\section{Redirection of a lucky hole over the oxide barrier}

A hole in the silicon channel of a SONOS cell enters the bottom oxide when enough of its kinetic energy belongs to motion towards the interface. A field along the channel supplies the energy, and a single collision turns the motion. For a uniform field $E$, a mean free path $L$ and a barrier $B$, the probability per flight that this succeeds is
\begin{equation}
P\simeq\frac{1}{4}\,\frac{qEL}{B}\,\exp\!\left(-\frac{B}{qEL}\right),\qquad qEL\ll B .
\label{eq:result}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1 as $B/(qEL)\to\infty$. Two derivations follow, one in energy and one in momentum space.

\subsection{Model and conventions}

The hole has charge $+q$ with $q>0$, momentum $\mathbf p$ and a positive, isotropic mass $m$. Its kinetic energy $K=p^2/2m$ is counted from the valence band edge of silicon into the band. The field points along $+x$, parallel to the interface, and $+z$ points into the oxide. The premises are these.
\begin{enumerate}
\item Each flight starts from rest in a layer beside the interface. The uniform field extends far enough along $x$ to contain every flight.
\item The probability of a collision in a path element $dx$ is $dx/L$, with $L$ independent of energy.
\item The first collision is elastic and isotropic: it keeps $K$ and makes every direction on the sphere equally probable.
\item A redirected hole moving towards the oxide reaches the interface without another collision or a change of energy. Later collisions are not counted.
\item The interface conserves energy and parallel momentum. The hole mass in the oxide equals $m$, and transmission is classical.
\end{enumerate}
Let $\theta$ be the angle between the redirected momentum and $+z$. The parallel kinetic energy $K\sin^2\theta$ is the same on both sides of the interface, so the kinetic energy left for normal motion in the oxide is
\begin{equation}
\frac{p_{z,\mathrm{ox}}^2}{2m}=K-B-K\sin^2\theta=K\cos^2\theta-B .
\end{equation}
The hole enters when $\cos\theta>0$ and $K\cos^2\theta>B$. Two abbreviations are used throughout:
\begin{equation}
\Theta=qEL,\qquad a=\frac{B}{\Theta}.
\end{equation}
Here $\Theta$ is the energy gained over one mean free path.

\subsection{First derivation: flight energy and escape cone}

\paragraph{Energy at the collision.} The probability $S(x)$ of reaching $x$ without a collision obeys $dS/dx=-S/L$ with $S(0)=1$, so $S=e^{-x/L}$. The first collision lies between $x$ and $x+dx$ with probability $e^{-x/L}dx/L$. Since $K=qEx$, the energy at that collision has the density
\begin{equation}
w(K)=\frac{1}{\Theta}\,e^{-K/\Theta},\qquad K>0 .
\label{eq:w}
\end{equation}

\paragraph{Escape cone.} For an isotropic direction, $u=\cos\theta$ is uniform on $[-1,1]$ with density $1/2$. A hole with $K>B$ enters for $\sqrt{B/K}<u\le 1$, so its chance is
\begin{equation}
C(K)=\frac12\int_{\sqrt{B/K}}^{1}du=\frac12\left(1-\sqrt{\frac{B}{K}}\right),
\end{equation}
and $C(K)=0$ for $K\le B$.

\paragraph{Average over energies.} The probability per flight is $P=\int_B^\infty w(K)C(K)\,dK$. With $K=B+\Theta y$ it becomes
\begin{equation}
P=\frac{e^{-a}}{2}\int_0^\infty e^{-y}\,h\!\left(\frac{y}{a}\right)dy,
\qquad h(s)=1-\frac{1}{\sqrt{1+s}} .
\label{eq:energy}
\end{equation}

\paragraph{Bounds.} The function $h$ satisfies $h(0)=0$, $h'(0)=1/2$ and $h''(s)=-\tfrac34(1+s)^{-5/2}$. For $s\ge0$ the second derivative lies between $-3/4$ and 0. Taylor's theorem with remainder therefore gives
\begin{equation}
\frac{s}{2}-\frac{3s^2}{8}\le h(s)\le\frac{s}{2}.
\label{eq:hbound}
\end{equation}
Insert $s=y/a$ into Eq.~\eqref{eq:energy} and use $\int_0^\infty ye^{-y}dy=1$ and $\int_0^\infty y^2e^{-y}dy=2$. The result is
\begin{equation}
\frac{e^{-a}}{4a}\left(1-\frac{3}{2a}\right)\le P\le\frac{e^{-a}}{4a}.
\label{eq:bounds}
\end{equation}
As $a\to\infty$, both bounds divided by $e^{-a}/(4a)$ tend to 1. This proves Eq.~\eqref{eq:result}. One factor $1/2$ comes from the solid angle, the other from the expansion of the square root.

\subsection{Second derivation: stationary kinetic equation}

\paragraph{The unscattered beam.} Let holes be created at rest at a constant rate $G$. Let $f(\mathbf p)\,d^3p$ be the number of holes in the whole layer that have not yet collided and have momentum in $d^3p$. Since no unscattered hole leaves the layer, the spatial gradient term integrates to zero. A hole of speed $v=p/m$ collides at the rate $v/L$, so the stationary kinetic equation is
\begin{equation}
qE\,\frac{\partial f}{\partial p_x}+\frac{p}{mL}\,f=G\,\delta^3(\mathbf p).
\end{equation}
The field changes $p_x$ alone, hence $f=\delta(p_y)\delta(p_z)g(p_x)$ with $g=0$ for $p_x<0$. Integration across $p_x=0$ gives $qE\,g(0^+)=G$. For $p_x>0$ the equation reads $qE\,g'=-p_xg/(mL)$, with the solution
\begin{equation}
g(p_x)=\frac{G}{qE}\exp\!\left(-\frac{p_x^2}{2m\Theta}\right).
\label{eq:beam}
\end{equation}

\paragraph{The redirected source.} Holes with momentum magnitude between $p$ and $p+dp$ collide at the rate $(p/mL)\,g(p)\,dp$. The elastic, isotropic collision spreads them evenly over a shell of volume $4\pi p^2dp$. The rate of redirection per unit momentum volume is therefore
\begin{equation}
s(\mathbf p)=\frac{p}{mL}\,\frac{g(p)}{4\pi p^2}
=\frac{G}{4\pi m\Theta\,p}\exp\!\left(-\frac{p^2}{2m\Theta}\right).
\label{eq:source}
\end{equation}
Its integral over all momenta is $G$, so each created hole is redirected once.

\paragraph{The half-space beyond the barrier.} The entry condition is $p_z>p_B$ with $p_B=\sqrt{2mB}$. In cylindrical coordinates $d^3p=2\pi p_\perp dp_\perp dp_z$. At fixed $p_z$, the relation $p^2=p_\perp^2+p_z^2$ gives $p_\perp dp_\perp=p\,dp$. This factor $p$ cancels the denominator of Eq.~\eqref{eq:source}:
\begin{equation}
P=\frac1G\int_{p_z>p_B}s\,d^3p
=\frac{1}{2m\Theta}\int_{p_B}^{\infty}dp_z\int_{p_z}^{\infty}dp\;e^{-p^2/2m\Theta}.
\end{equation}
Measuring both momenta in units of $\sqrt{2m\Theta}$ turns the lower limit $p_B$ into $\sqrt a$. Thus $P=J(\sqrt a)$ with
\begin{equation}
J(z)=\int_z^\infty dz'\int_{z'}^\infty dt\;e^{-t^2}
=\int_z^\infty (t-z)\,e^{-t^2}dt .
\label{eq:J}
\end{equation}
The last form follows by integrating over $z'$ from $z$ to $t$ first. Its two terms give
\begin{equation}
P=\frac12\left[e^{-a}-\sqrt{\pi a}\;\mathrm{erfc}\!\left(\sqrt a\right)\right],
\label{eq:closed}
\end{equation}
where $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-t^2}dt$. Equation~\eqref{eq:closed} holds for every $a>0$ within the premises.

\paragraph{The limit.} Differentiating Eq.~\eqref{eq:J} twice gives $J''(z)=e^{-z^2}$. Compare $J$ with $j(z)=e^{-z^2}/(4z^2)$, whose second derivative is
\begin{equation}
j''(z)=e^{-z^2}\left(1+\frac{3}{2z^2}+\frac{3}{2z^4}\right).
\end{equation}
The functions $J$, $J'$, $j$ and $j'$ all vanish as $z\to\infty$, and $j''/J''\to1$. Two applications of l'Hôpital's rule give $j/J\to1$. At $z=\sqrt a$ this reads $P\simeq e^{-a}/(4a)$, which is Eq.~\eqref{eq:result} again.

\subsection{What each route assumes}

Both routes use all five premises, but they use them at different places.

The first route follows one hole. It needs the collision probability per unit path and the energy gain $qEx$, and it needs neither a stationary state nor a creation rate. The mass cancels from the flight statistics. The parabolic, isotropic band enters through the entry condition $K\cos^2\theta>B$. The limit follows from the inequalities \eqref{eq:hbound}, which also bound the error at finite $a$.

The second route follows a population. It assumes a constant creation rate and a linear kinetic equation, so that holes neither interact nor block one another's final states. Its collision rate $v/L$ is premise 2 restated in time, because $dx=v\,dt$. The parabolic band is used in Eq.~\eqref{eq:beam} for the explicit Gaussian and again in the half-space condition. The first use can be relaxed: for any isotropic band in which $K$ rises with $p$, $v=dK/dp$ turns the beam equation into $qE\,g'=-(dK/dp)\,g/L$, whose solution is proportional to $e^{-K/\Theta}$. This is the exponential of Eq.~\eqref{eq:w}. The limit rests on l'Hôpital's rule, and the route also yields the closed form \eqref{eq:closed}.

\subsection{A model SONOS cell}

Take an assumed valence barrier $B=$ 4.7 eV between silicon and its oxide, and an assumed mean free path $L=$ 10 nm. The table compares the closed form \eqref{eq:closed} with the limiting form \eqref{eq:result} at three given fields.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (V/nm) & $\Theta$ (eV) & $a$ & $P$, closed form & $P$, limiting form\\
\hline
0.04 & 0.400 & 11.8 & 1.50 × 10⁻⁷ & 1.68 × 10⁻⁷\\
0.05 & 0.500 & 9.40 & 1.92 × 10⁻⁶ & 2.20 × 10⁻⁶\\
0.06 & 0.600 & 7.83 & 1.08 × 10⁻⁵ & 1.26 × 10⁻⁵\\
\hline
\end{tabular}
\end{center}

In every row the limiting form lies above the closed form, as the upper bound in Eq.~\eqref{eq:bounds} requires. At the middle field the ratio of closed to limiting form is 0.872, and the lower bound for this ratio is 0.840.

The ratio of closed to limiting form rises towards 1 as $a$ grows, while the lower bound closes in on it from below. Both are plotted against $a=B/(qEL)$, which alone determines them, together with the upper bound 1. The vertical line marks the middle field of the model cell, $a=$ 9.40, for $B=$ 4.7 eV and $L=$ 10 nm.

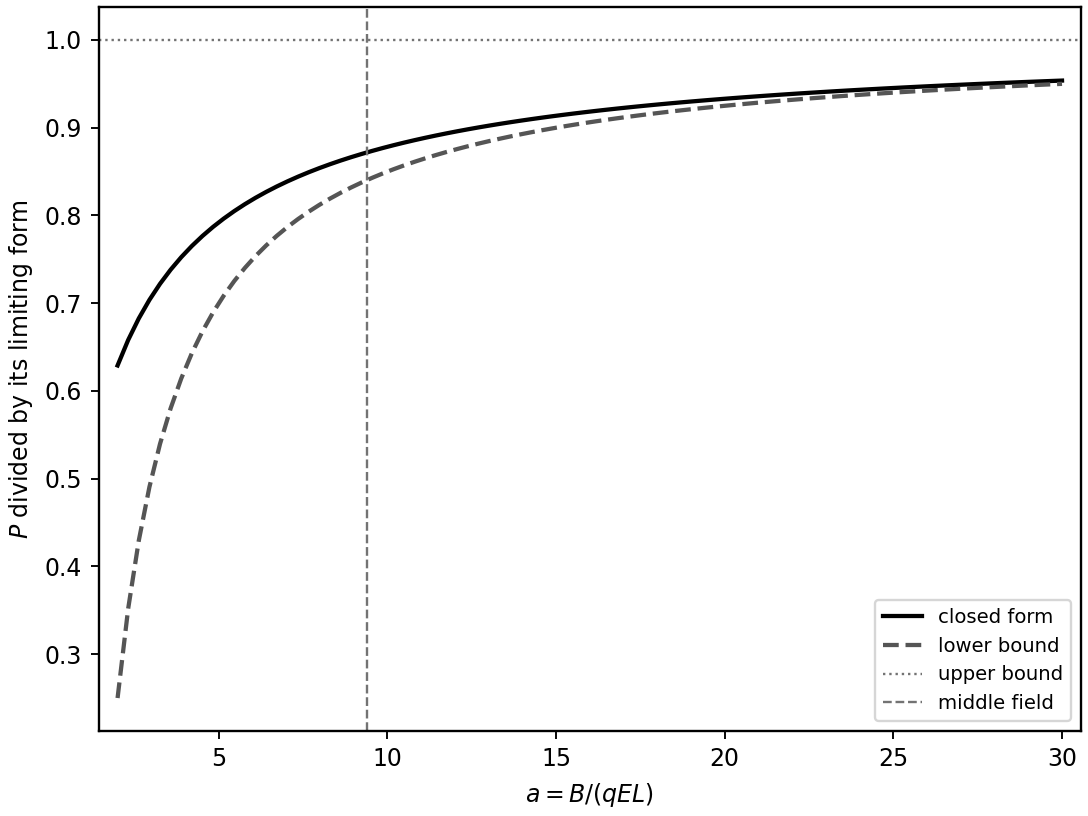

\paragraph{Sensitivity to the field.} At fixed $B$ and $L$, the logarithmic derivative of Eq.~\eqref{eq:result} is
\begin{equation}
\frac{d\ln P}{d\ln E}=1+\frac{B}{qEL}.
\end{equation}
At the middle field it equals 10.4. The 1 comes from the widening escape cone, and the term $B/(qEL)$ comes from the growing share of flights that reach the energy $B$.

\paragraph{Energy of the entering holes.} By Eq.~\eqref{eq:energy}, the excess energy $K-B=\Theta y$ of the holes that enter is distributed in proportion to $e^{-y}h(y/a)$. As $a\to\infty$, $2a\,h(y/a)\to y$, and the normalized density tends to $ye^{-y}$. The bound $2a\,h(y/a)\le y$ permits the limit under the integral, so the mean excess energy, divided by $\Theta$, tends to 2. At the middle field Eq.~\eqref{eq:energy} gives a mean excess of 0.940 eV, against $2\Theta=$ 1 eV.

\paragraph{Length of the field region.} Suppose that the uniform field ends after a length $\ell$ with $qE\ell>B$, and discard all longer flights. They have $y>Y$ with $Y=(qE\ell-B)/\Theta$. Since $h(s)\le s/2$, the discarded part of $P$ obeys
\begin{equation}
\Delta P\le\frac{e^{-a}}{4a}\int_Y^\infty ye^{-y}dy=\frac{e^{-a}}{4a}\,(1+Y)\,e^{-Y}.
\end{equation}
For a given length of 200 nm at the middle field, the discarded part is at most 2.9 × 10⁻⁴ of the limiting value.

\subsection{Problems}

\paragraph{Problem 1.} The collision now redirects the hole uniformly over all angles within the $xz$ plane. The other premises stand. Find $P$ and its limiting form.

\emph{Solution.} Holes with momentum magnitude in $dp$ now spread over a ring of area $2\pi p\,dp$. The source per unit area of the momentum plane is
\begin{equation}
s_2(\mathbf p)=\frac{p}{mL}\,\frac{g(p)}{2\pi p}=\frac{G}{2\pi m\Theta}\,e^{-p^2/2m\Theta}.
\end{equation}
This is a Gaussian in $p_x$ and $p_z$. Integration over all $p_x$ and over $p_z>p_B$ gives
\begin{equation}
P_2=\frac{1}{\sqrt\pi}\int_{\sqrt a}^\infty e^{-t^2}dt=\frac12\,\mathrm{erfc}\!\left(\sqrt a\right)\simeq\frac{e^{-a}}{2\sqrt{\pi a}} .
\end{equation}
The limit follows from l'Hôpital's rule, since the derivative of $e^{-z^2}/(2\sqrt\pi z)$ is $-(e^{-z^2}/\sqrt\pi)\,[1+1/(2z^2)]$. The ratio of this limiting form to Eq.~\eqref{eq:result} is $2\sqrt{a/\pi}$.

\paragraph{Problem 2.} Let the hole mass in the oxide be $m_{\mathrm{ox}}\le m$, with $r=m/m_{\mathrm{ox}}$. Find the factor by which Eq.~\eqref{eq:result} changes.

\emph{Solution.} Conservation of parallel momentum makes the parallel kinetic energy in the oxide $rK\sin^2\theta$. Entry requires $K-B>rK\sin^2\theta$ and $\cos\theta>0$. With $s=(K-B)/B$, the escape chance is
\begin{equation}
C_r=\frac12\left[1-\sqrt{1-\frac{s}{r(1+s)}}\,\right],
\end{equation}
which behaves as $s/(4r)$ for $s\to0$. Since $1-\sqrt{1-b}\le b$ for $0\le b\le1$, $C_r\le s/(2r)$. With $s=y/a$, this bound permits the limit $a\to\infty$ under the energy integral, and
\begin{equation}
P_r\simeq\frac{m_{\mathrm{ox}}}{m}\,\frac{qEL}{4B}\,\exp\!\left(-\frac{B}{qEL}\right).
\end{equation}
The limiting form is multiplied by $m_{\mathrm{ox}}/m$. A lighter hole in the oxide narrows the escape cone, because the conserved parallel momentum then takes up more energy.